# How the current spread of a two-sheet p-channel device responds to changes

I want to know how the device-to-device spread of the drain current responds when I change one thing in the two-sheet p-channel transistor of a complementary stack. For each change I first predict sign and size, then calculate.

## The variance and its floor

I take $N\ge2$ nominally equal sheets in parallel at the same terminal voltages, with no shared series resistance and no influence from the n-channel partner. Sheet $i$ carries a current of magnitude $I_0(1+x_i)$. Over an ensemble of devices, each relative error $x_i$ has mean zero and variance $s^2$, and every pair has correlation coefficient $\rho$.

The total current is $NI_0(1+\bar x)$ with $\bar x=\sum_i x_i/N$, so the total and the mean current have the same relative error. The square of the sum contains $N$ diagonal terms, each averaging to $s^2$, and $N(N-1)$ cross terms, each averaging to $\rho s^2$. The variance of $\bar x$ is therefore

$$
v_N=\frac{s^2\,[1+(N-1)\rho]}{N}=\rho s^2+\frac{(1-\rho)s^2}{N}. \tag{1}
$$

The covariance matrix has the eigenvalue $s^2[1+(N-1)\rho]$ for equal errors in all sheets, and $s^2(1-\rho)$ for the $N-1$ independent patterns that sum to zero. Neither can be negative, so $-1/(N-1)\le\rho\le1$. A fixed negative $\rho$ thus cannot be kept as $N$ grows without bound. For $0\le\rho\le1$, $v_N$ tends to $\rho s^2$ and never falls below it. I call $\rho s^2$ the floor, the last term of (1) the averaging part, and $\sqrt{v_N}$ the spread.

## A model for the errors

I let the errors come from the sheet thickness $t$. I treat each sheet as an infinite well for holes of effective mass $m^*$, whose confinement energy $E$ adds to the magnitude of the threshold voltage. I assume a current linear in the overdrive $U>0$:

$$
I=KU,\qquad U=V_{SG}-V_0-\frac{E(t)}{q},\qquad E(t)=\frac{\pi^2\hbar^2}{2m^*t^2}.
$$

Here $q$ is the elementary charge, $V_{SG}$ is the source-gate voltage, and the constants $K$ and $V_0$ do not depend on thickness. I work to first order in the thickness errors $\delta t_i$. Since $dE/dt=-2E/t$,

$$
x_i=g\,\delta t_i,\qquad g=\frac{2E}{qUt}. \tag{2}
$$

I write $\delta t_i=c+u_i$, where $c$ is common to the sheets of one device and $u_i$ belongs to sheet $i$. These errors are mutually independent, with zero means and standard deviations $\sigma_c$ and $\sigma_u$. Then

$$
s^2=g^2(\sigma_c^2+\sigma_u^2),\qquad \rho=\frac{\sigma_c^2}{\sigma_c^2+\sigma_u^2},\qquad v_N=g^2\left(\sigma_c^2+\frac{\sigma_u^2}{N}\right). \tag{3}
$$

My assumed parameters are $t$ = 5 nm, $m^*$ = 0.3 electron masses, $U$ = 0.25 V, $\sigma_c$ = 0.15 nm and $\sigma_u$ = 0.2 nm. All numbers below belong to this model. I find $E$ = 50.1 meV, $g$ = 0.0802 nm$^{-1}$, $s$ = 2.01% and $\rho$ = 0.36. The two-sheet spread is 1.65%.

The floor's share of the two-sheet variance is

$$
f=\frac{\rho s^2}{v_2}=\frac{2\rho}{1+\rho},
$$

here 0.529. If a change multiplies the floor by $a$ and the averaging part by $b$, the ratio of new to old variance is

$$
R=af+b(1-f). \tag{4}
$$

For my predictions I round $f$ to one half. Each change starts from the same two-sheet device.

## 1. Four sheets instead of two

**Reasoning.** I give the added sheets the same $s$ and the same pair correlation. The common error survives the averaging, while the averaging part halves. Half of about one half disappears, so I expect the variance to fall by about a quarter.

**Calculation.** With $a=1$ and $b=1/2$,

$$
R=\frac{1+f}{2}=\frac{1+3\rho}{2(1+\rho)},
$$

which is 0.765. Adding sheets without limit gives $b\to0$ and $R\to f$, so the reduction of the spread that sheet count can deliver is bounded by 27.2%.

## 2. Half the individual thickness error

**Reasoning.** Halving $\sigma_u$ makes the sheets more alike, so $\rho$ rises. But $s^2$ falls, and by (3) the product $\rho s^2=g^2\sigma_c^2$ stays fixed. Three quarters of the averaging part disappear, so I expect the variance to fall by about three eighths despite the higher correlation.

**Calculation.** The correlation becomes 0.69. With $a=1$ and $b=1/4$,

$$
R=1-\tfrac34(1-f),
$$

which is 0.647. By (3), this is the variance of eight sheets with the original errors.

## 3. Half the common thickness error

**Reasoning.** Halving $\sigma_c$ removes three quarters of the floor. I again expect a fall of about three eighths, somewhat larger than before because $f$ exceeds one half.

**Calculation.** The correlation drops to 0.12. With $a=1/4$ and $b=1$,

$$
R=1-\tfrac34 f,
$$

which is 0.603. This beats change 2 when $f>1/2$, that is, when $\rho>1/3$. In my device the common error is the smaller of the two and is still the better one to halve, because the individual variance enters $v_2$ with weight one half.

## 4. Twice the correlation at fixed single-sheet variance

**Reasoning.** Doubling $\rho$ at fixed $s$, which requires $\rho\le1/2$, moves a variance $\rho s^2$ from the individual to the common error. Its weight in $v_2$ rises from one half to one. The net gain is half the old floor, so I expect a rise of about a quarter.

**Calculation.** Equation (1) gives

$$
R=\frac{1+2\rho}{1+\rho}=1+\frac f2,
$$

which is 1.26. The device spread grows although the spread of each sheet is unchanged. Changes 2 and 4 both raise $\rho$ and move the variance in opposite directions, so the sign of the response depends on what I hold fixed.

## 5. Unequal current shares

**Reasoning.** I give the two sheets the prefactors $K(1\pm2\epsilon)$, so that they carry the shares $w_\pm=1/2\pm\epsilon$ of the nominal current. The prefactor cancels in (2), leaving the $x_i$ unchanged. The shares sum to one, so the common error keeps its weight, while the individual errors average less well. Exchanging the sheets reverses $\epsilon$, so I expect a rise of second order in $\epsilon$. The squared shares sum to $(1+4\epsilon^2)/2$, which suggests a relative rise of about $2\epsilon^2$.

**Calculation.** The relative error of the total current is now $w_+x_1+w_-x_2$, with variance $s^2[\rho+(1-\rho)(w_+^2+w_-^2)]$. Thus $a=1$, $b=1+4\epsilon^2$ and

$$
R=1+4\epsilon^2(1-f).
$$

For $\epsilon$ = 0.1 this is 1.019.

## 6. Thinner sheets

**Reasoning.** I thin both sheets to $t'$ = 4 nm, keep $\sigma_c$ and $\sigma_u$, and reset the gate voltage to keep the nominal $U$. The confinement energy scales as $t^{-2}$ and its slope as $t^{-3}$. Sheets one fifth thinner should therefore about double the spread, leaving $\rho$ unchanged.

**Calculation.** By (2) and (3), both parts of the variance scale with $g^2$, so

$$
R=a=b=(t/t')^6,
$$

which is 3.81. The new floor equals the old two-sheet variance when $f(t/t')^6=1$, at the thickness

$$
t_*=t\,f^{1/6},
$$

here 4.50 nm. Since $t'<t_*$, no number of these thinner sheets restores the original spread.

## The responses side by side

| Change | Variance ratio $R$ | Spread (%) | Relative change of spread (%) | Square root of floor (%) |
|---|---|---|---|---|
| None | 1 | 1.65 | 0 | 1.20 |
| Four sheets | 0.765 | 1.45 | -12.6 | 1.20 |
| Half $\sigma_u$ | 0.647 | 1.33 | -19.6 | 1.20 |
| Half $\sigma_c$ | 0.603 | 1.28 | -22.4 | 0.602 |
| Twice $\rho$, fixed $s$ | 1.26 | 1.86 | +12.5 | 1.70 |
| Unequal shares | 1.02 | 1.67 | +0.9 | 1.20 |
| Thinner sheets | 3.81 | 3.23 | +95.3 | 2.35 |

Of the three changes that reduce the spread, adding sheets and halving $\sigma_u$ move the device toward its floor, while halving $\sigma_c$ lowers the floor itself.

Only the curve for half $\sigma_c$ drops below the square root of the original floor, 1.20%, when I plot the spread from (3) against the number of sheets at fixed $t$ = 5 nm and $U$ = 0.25 V. It lies below that level from three sheets on and tends to 0.602%. The curves for the original errors and for half $\sigma_u$ start apart but both approach the original level from above, so halving $\sigma_u$ only lets me come close to it with fewer sheets.

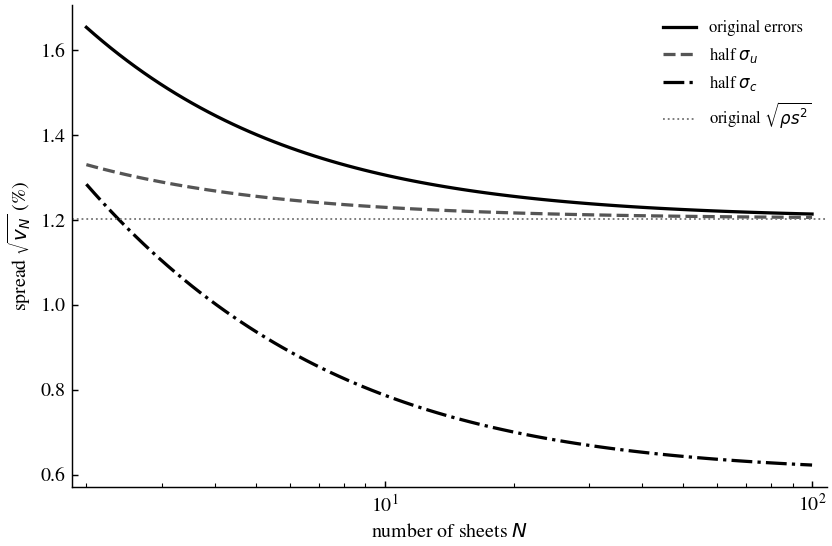

